# The row limit of a gain-cell read bitline, inferred from test-column currents

I want the largest number of rows that one read bitline of a silicon gain-cell array can carry at 125 °C, when sensing needs a worst-case current ratio $m$ = 3. The cell currents are unknown. I have the total bitline currents of a few short test columns, and from them I must infer the cell currents, the row limit and the uncertainty of that limit. At the end I decide whether a column of 256 rows can be accepted. The array is a model system and the readings are made up for this exercise, so the results are those of the model.

## The forward model

A gain cell stores its bit as charge on the gate of a read transistor and is read through the current that this transistor draws from the read bitline. I work from four premises.

1. The bitline is held at a fixed voltage during the read. The cell currents are steady and add, and a current drawn from the bitline counts as positive.
2. One of the $R$ cells on the bitline is selected. It draws $I_1$ if it stores a one and $I_0$ if it stores a zero, with $I_1>I_0>0$. These values refer to the stored levels at the moment of reading and are the same for each cell and each column length.
3. Each of the $n=R-1$ unselected cells draws between $0$ and $I_u>0$, independently of the others and of the selected cell. Both ends of this range can be reached. I call the background *quiet* when all unselected cells draw $0$ and *leaky* when all draw $I_u$.
4. The sense circuit does not know the background. It needs the smallest bitline current of a one to be at least $m$ times the largest bitline current of a zero.

By the first three premises the bitline current of a one lies between $I_1$ and $I_1+nI_u$, and that of a zero between $I_0$ and $I_0+nI_u$. The fourth premise therefore compares a one on the quiet background with a zero on the leaky background:

$$\frac{I_1}{I_0+(R-1)I_u}\ge m. \tag{1}$$

The denominator is positive, so I can multiply by it, divide by $m$ and solve for $R$:

$$R\le R_*=1+n_*,\qquad n_*=\frac{I_1/m-I_0}{I_u}. \tag{2}$$

The numerator of $n_*$ is the current left for leakage after the selected zero has taken its part of the allowance $I_1/m$. Since both extreme backgrounds can occur, the condition is necessary as well as sufficient. The largest row count is $R_{\max}=\lfloor R_*\rfloor$, provided that $I_1\ge mI_0$. If $I_1<mI_0$, even a single cell fails.

## The readings

The main series is taken at $T_0$ = 398.15 K, that is 125 °C. It has $N=5$ columns of different lengths, each read with a selected zero on the leaky background. I call these readings $J_i$. The shortest and the longest column are read again at $T_L$ = 358.15 K, that is 85 °C, and a prime marks the values at this lower temperature.

| $i$ | Rows $R_i$ | $n_i=R_i-1$ | $J_i$ at $T_0$ (µA) | $J_i'$ at $T_L$ (µA) |
|---|---|---|---|---|
| 1 | 8 | 7 | 0.41 | 0.12 |
| 2 | 16 | 15 | 0.49 | not read |
| 3 | 32 | 31 | 0.73 | not read |
| 4 | 64 | 63 | 1.13 | not read |
| 5 | 128 | 127 | 2.02 | 0.49 |

A selected one on the quiet background reads 12.0 µA at $T_0$ and 13.1 µA at $T_L$.

I assume independent Gaussian reading errors of zero mean, with the rounding counted among them. The assumed standard deviation is $\sigma$ = 0.02 µA for each entry of the table and $\sigma_1$ = 0.1 µA for each reading of a one. Errors shared by all readings of a series come in later. A hat marks an estimate.

## Recovering the cell currents

On the quiet background the unselected cells contribute nothing, so that reading is itself the estimate $\hat I_1$. The table entries obey

$$J_i=I_0+n_iI_u+e_i,$$

with reading errors $e_i$. A single column fixes one combination of $I_0$ and $I_u$, and it takes two different lengths to separate them. With five lengths I can also test the straight line.

For independent Gaussian errors of equal variance, the likelihood is largest where

$$\chi^2=\frac{1}{\sigma^2}\sum_i\left(J_i-I_0-n_iI_u\right)^2$$

is smallest. I define the means $\bar n=\sum_i n_i/N$ and $\bar J=\sum_i J_i/N$ and the spread $S=\sum_i(n_i-\bar n)^2$. Setting the derivative with respect to $I_0$ to zero makes the line pass through $(\bar n,\bar J)$. Putting that into the condition on $I_u$ gives the slope:

$$\hat I_u=\frac{1}{S}\sum_i(n_i-\bar n)J_i,\qquad \hat I_0=\bar J-\bar n\hat I_u. \tag{3}$$

The data give $\bar n$ = 48.6, $S$ = 9523.2 and $\bar J$ = 0.956 µA. From these, $\hat I_u$ = 13.47 nA and $\hat I_0$ = 301 nA.

The residuals, reading minus line, are 14, -13, 11, -20 and 8 nA, and they give $\chi^2$ = 2.43. If the line and the error model hold, this minimum follows the chi-squared distribution with $N-2=3$ degrees of freedom. A larger value then occurs with probability 0.49, so I keep the additive model.

Inserting the estimates in (2) gives

$\hat R_*$ = 275.6, and so $\hat R_{\max}$ = 275.

I check this in (1). The worst-case ratio is 3.006 at 275 rows and 2.996 with one row more, on either side of the required value. At 256 rows it is 3.21. The central estimate thus admits the proposed column with 19.6 rows to spare. The limit lies at more than twice the length of my longest test column, and I need to know how much of that margin the errors can take away.

## How the reading errors carry through

### Errors of the currents

I substitute the model for $J_i$ into (3) and use $\sum_i(n_i-\bar n)=0$. The errors of the mean level and of the slope are then

$$\delta\bar J=\frac1N\sum_i e_i,\qquad \delta I_u=\frac1S\sum_i(n_i-\bar n)e_i .$$

Both have zero mean. Because the $e_i$ are independent,

$$\operatorname{Var}\bar J=\frac{\sigma^2}{N},\qquad \operatorname{Var}\hat I_u=\frac{\sigma^2}{S},\qquad \operatorname{Cov}(\bar J,\hat I_u)=\frac{\sigma^2}{NS}\sum_i(n_i-\bar n)=0. \tag{4}$$

The intercept $\hat I_0=\bar J-\bar n\hat I_u$ inherits both errors:

$$\operatorname{Var}\hat I_0=\sigma^2\left(\frac1N+\frac{\bar n^2}{S}\right),\qquad \operatorname{Cov}(\hat I_0,\hat I_u)=-\frac{\bar n\,\sigma^2}{S}. \tag{5}$$

The standard deviations are 0.20 nA for $\hat I_u$ and 13 nA for $\hat I_0$, and their correlation coefficient is −0.74. The sign is negative because a line that turns about $(\bar n,\bar J)$ lowers its intercept as it steepens.

### Error of the row limit

The three quantities $\hat I_1$, $\bar J$ and $\hat I_u$ are uncorrelated, so I write (2) in terms of them:

$$\hat R_*=1+\bar n+D,\qquad D=\frac{\hat I_1/m-\bar J}{\hat I_u}.$$

Here $D$ = 226.0 is the distance, in rows, from the centre of the data to the limit. To first order in the errors,

$$\delta R_*=\frac{1}{\hat I_u}\left(\frac{\delta I_1}{m}-\delta\bar J-D\,\delta I_u\right). \tag{6}$$

I square, average and use (4):

$$\sigma_R^2=\frac{1}{\hat I_u^2}\left(\frac{\sigma_1^2}{m^2}+\frac{\sigma^2}{N}+\frac{D^2\sigma^2}{S}\right). \tag{7}$$

Taken as standard deviations, the three terms are 2.47 rows from the reading of the one, 0.66 rows from the mean level and 3.44 rows from the slope. Their sum in quadrature is $\sigma_R$ = 4.29 rows. The slope gives the largest term, since its error is multiplied by the distance $D$.

Equation (6) also shows what each column does to the answer. Collecting the coefficient of $e_i$, I find

$$\frac{\partial\hat R_*}{\partial J_i}=-\frac{1}{\hat I_u}\left[\frac1N+\frac{D\,(n_i-\bar n)}{S}\right]. \tag{8}$$

A reading that is too high by $\sigma$ on the longest column lowers the inferred limit by 3.06 rows. The same error on the shortest column raises it by 1.17 rows. For that column the flattening of the line outweighs the rise of its mean level, so an overstated current makes the array look better than it is.

## An acceptance rule without linearisation

Equation (7) linearises a quotient of noisy quantities. I can avoid that step by working with the current margin of a column with $n$ unselected cells,

$$g(n)=\frac{I_1}{m}-I_0-nI_u ,$$

which is non-negative if and only if (1) holds. With $x=n-\bar n$ its estimate is

$$\hat g(n)=\frac{\hat I_1}{m}-\bar J-x\hat I_u=\hat I_u\,(D-x).$$

This is linear in the readings. It is therefore Gaussian, with mean $g(n)$ and variance

$$V(n)=\frac{\sigma_1^2}{m^2}+\frac{\sigma^2}{N}+\frac{x^2\sigma^2}{S}.$$

I accept a length when $\hat g\ge z\sqrt V$, and I choose $z$ = 3. A length that in truth violates (1) has $g<0$. Under the reading errors it is then accepted with a probability below $\tfrac12\operatorname{erfc}(z/\sqrt2)$, which is 0.135 %.

To find the longest accepted column I introduce the pure numbers

$$p=\frac{z^2}{\hat I_u^2}\left(\frac{\sigma_1^2}{m^2}+\frac{\sigma^2}{N}\right),\qquad q=\frac{z^2\sigma^2}{S\,\hat I_u^2}.$$

The slope of $\sqrt V$ with respect to $n$ is smaller in magnitude than $\sigma/\sqrt S$. For $\hat I_u>0$ and $q<1$, the difference $\hat g-z\sqrt V$ therefore falls steadily with $n$ and crosses zero once. Squaring $\hat g=z\sqrt V$ gives

$$(D-x)^2-p-qx^2=0 .$$

The left side is an upward parabola in $x$ that is negative at $x=D$, so one root lies on each side of $D$. The crossing needs $\hat g>0$, that is $x<D$, and so it is the smaller root. The accepted lengths are

$$R\le R_z=1+\bar n+\frac{D-\sqrt{qD^2+(1-q)\,p}}{1-q}. \tag{9}$$

My data give $p$ = 59.1 and $q$ = 0.00208, so the condition on $q$ is met, and $R_z$ = 263.2.

By (7), $z^2\sigma_R^2=p+qD^2$. Replacing both factors $1-q$ in (9) by one thus gives the first-order bound $\hat R_*-z\sigma_R$ = 262.7. The two bounds differ by less than one row, so I use the first-order form when I add further errors.

At 256 rows the estimated margin is 264 nA with a standard deviation of 55 nA, which puts it 4.8 standard deviations above zero. Judged on the independent reading errors alone, the proposed column passes.

## Errors shared by all readings

### Gain and offset of the current meter

Suppose that the meter reports $(1+\gamma)I+b$ for a true current $I$, with the same gain error $\gamma>-1$ and the same offset $b$ in each reading. The points still lie on a straight line, so the residuals cannot reveal either error. With the independent errors set aside, the estimates become

$$\hat I_1=(1+\gamma)I_1+b,\qquad \hat I_0=(1+\gamma)I_0+b,\qquad \hat I_u=(1+\gamma)I_u .$$

The common factor cancels in the quotient (2), and I am left with

$$\hat R_*-R_*=-\left(1-\frac1m\right)\frac{b}{\hat I_u}. \tag{10}$$

A gain error by itself thus leaves the row limit unchanged. An offset enters the zero in full and the allowance divided by $m$, so for $m>1$ a positive offset makes me underestimate the limit. I assume an offset of zero mean and standard deviation $\sigma_b$ = 0.02 µA. It contributes 0.99 rows.

### Temperature of the array

Suppose next that the whole main series was taken at $T_0+\delta T$ while I believed it to be at $T_0$. The data then fit a straight line as well as before, but I infer the limit for the wrong temperature. To convert $\delta T$ into rows I need $dR_*/dT$, and the second series supplies it.

I assume that each of the three currents follows an Arrhenius law over the temperatures used here:

$$I_k(T)=I_k(T_0)\exp\left[-\frac{E_k}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],\qquad k=1,0,u. \tag{11}$$

Here $k_B$ is the Boltzmann constant and the $E_k$ are three further unknown parameters. A negative $E_k$ describes a current that falls on heating.

The two columns read at $T_L$ determine a line directly:

$$\hat I_u'=\frac{J_5'-J_1'}{n_5-n_1},\qquad \hat I_0'=\frac{n_5J_1'-n_1J_5'}{n_5-n_1}.$$

From the coefficients of the two readings, the standard deviations are $\sqrt2\,\sigma/(n_5-n_1)$ and $\sigma\sqrt{n_1^2+n_5^2}/(n_5-n_1)$, respectively. Solving (11) for the energy gives

$$\hat E_k=\Lambda\ln\frac{\hat I_k}{\hat I_k'},\qquad \Lambda=\frac{k_B}{1/T_L-1/T_0},$$

with $\Lambda$ = 0.307 eV. Let $s_k$ and $s_k'$ be the standard deviations of $\hat I_k$ and $\hat I_k'$. The reading errors of the two series are independent, and the first-order error of a logarithm is the relative error of its argument. Their contribution to the error of the energy is therefore

$$\sigma_{E_k}=\Lambda\sqrt{\left(\frac{s_k}{\hat I_k}\right)^2+\left(\frac{s_k'}{\hat I_k'}\right)^2}.$$

The inferred parameters follow, each with one standard deviation from the reading errors.

| Current | At $T_0$ | At $T_L$ | $\hat E_k$ (eV) |
|---|---|---|---|
| $I_1$ (µA) | 12.0 ± 0.1 | 13.1 ± 0.1 | -0.0269 ± 0.0035 |
| $I_0$ (nA) | 301 ± 13 | 98 ± 21 | 0.344 ± 0.068 |
| $I_u$ (nA) | 13.47 ± 0.20 | 3.08 ± 0.24 | 0.453 ± 0.024 |

At $T_0$, equation (11) gives $dI_k/dT=E_kI_k/(k_BT_0^2)$. Differentiating (2) then yields

$$\kappa\equiv\frac{dR_*}{dT}=\frac{1}{k_BT_0^2}\left[\frac{E_1I_1/m-E_0I_0}{I_u}-E_u\,n_*\right]. \tag{12}$$

With the inferred signs all three terms are negative: on heating, the one weakens, the zero grows and the leakage grows. I find $\kappa$ = -10.3 rows per kelvin, of which the leakage term supplies -9.1. The error of the inferred limit is $\kappa\,\delta T$ to first order, so a test array that was cooler than I believed makes me overestimate the limit. The error of $\kappa$ enters multiplied by $\delta T$ and drops out at this order.

The linear estimate says that a rise of 1.91 K uses up the spare rows of the proposed column. As a check I insert the full laws (11) in (2) and solve for the temperature at which $R_*$ falls to 256. That gives a rise of 1.99 K.

## The error budget and the decision

I assume that $\delta T$ has zero mean and standard deviation $\sigma_T$ = 1 K. I also take the offset and the temperature error to be Gaussian and independent of each other and of the reading errors. Equations (7), (10) and (12) then combine, to first order, into

$$\sigma_{\rm tot}^2=\sigma_R^2+\left(1-\frac1m\right)^2\frac{\sigma_b^2}{\hat I_u^2}+\kappa^2\sigma_T^2. \tag{13}$$

| Source | Standard deviation (rows) | Share of the variance (%) |
|---|---|---|
| Reading of the one | 2.47 | 4.9 |
| Mean level of the line | 0.66 | 0.4 |
| Slope of the line | 3.44 | 9.5 |
| Meter offset | 0.99 | 0.8 |
| Array temperature | 10.25 | 84.4 |

The total is $\sigma_{\rm tot}$ = 11.2 rows, and the temperature contributes more variance than the other four sources together. With the same $z$ as before, the acceptance bound becomes $\hat R_*-z\sigma_{\rm tot}$ = 242.1. This lies below 256, so the proposed column no longer passes.

Better current readings would not reverse that at the same central estimate. The temperature term by itself demands $z|\kappa|\sigma_T$ = 30.8 rows, more than the 19.6 that are spare. If I lower $\hat E_u$ by $z$ of its standard deviations and hold the other parameters fixed, it still demands 26.4 rows, which is also too many.

To see what would reverse it, I call the proposed row count $R_t$, require $\hat R_*-z\sigma_{\rm tot}\ge R_t$ and solve (13) for the temperature uncertainty:

$$\sigma_T\le\frac{1}{|\kappa|}\sqrt{\left(\frac{\hat R_*-R_t}{z}\right)^2-\sigma_R^2-\left(1-\frac1m\right)^2\frac{\sigma_b^2}{\hat I_u^2}}. \tag{14}$$

This needs $\hat R_*>R_t$ and a positive radicand. Both conditions hold here, and the right side is 0.47 K.

The acceptance bound $\hat R_*-z\sigma_{\rm tot}$ is plotted against $\sigma_T$, with $z$ = 3 and with the readings and the other errors held fixed. It falls below the proposed 256 rows at $\sigma_T$ = 0.47 K and reaches 242.1 rows at the assumed 1 K. The upper curve, $\hat R_*-z|\kappa|\sigma_T$, keeps only the temperature error: it starts from the central estimate of 275.6 rows, but at the assumed $\sigma_T$ it too lies below the proposed row count.

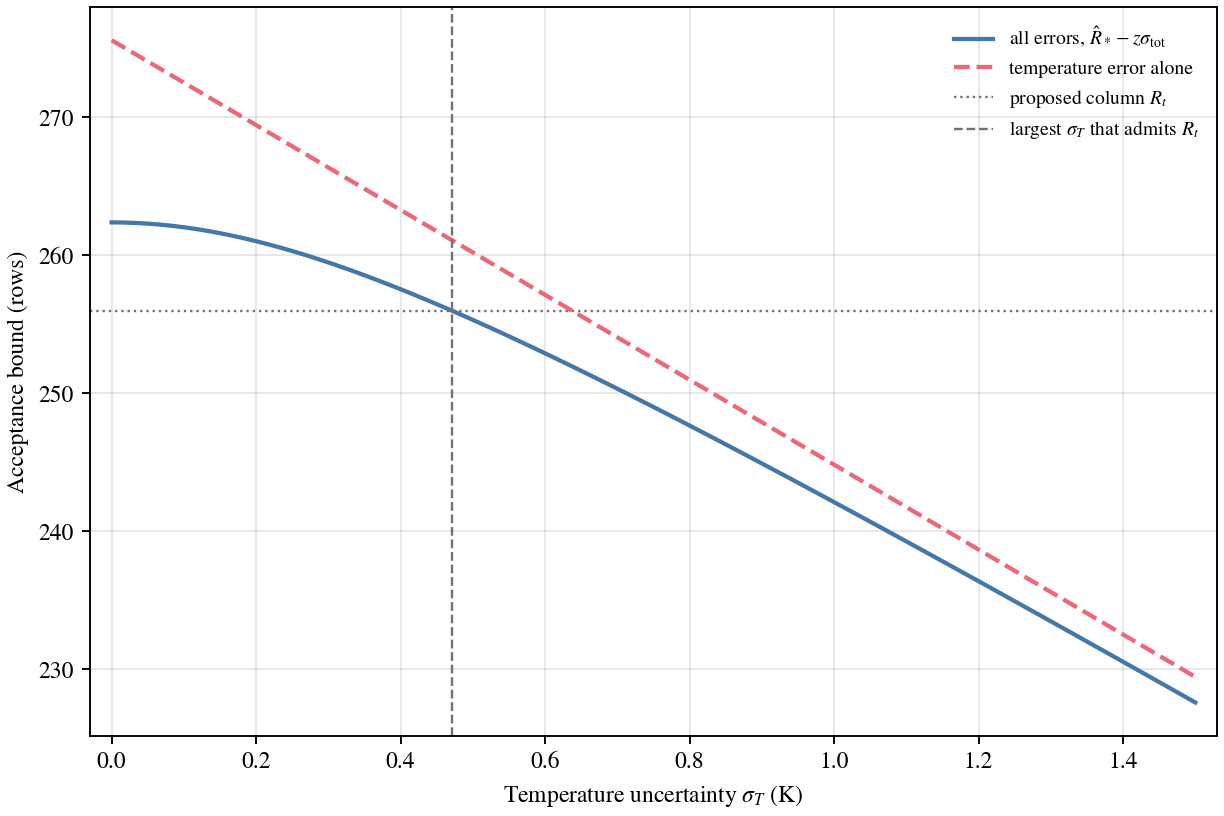

Under the four premises, the Arrhenius laws and the assumed errors, the row limit of the model array at 125 °C with $m$ = 3 is $\hat R_*$ = 275.6 ± 11.2. I accept columns of up to 242 rows, or 128 rows if the count has to be a power of two. The same readings would support 256 rows if the array temperature during the test were known with a standard deviation below 0.47 K.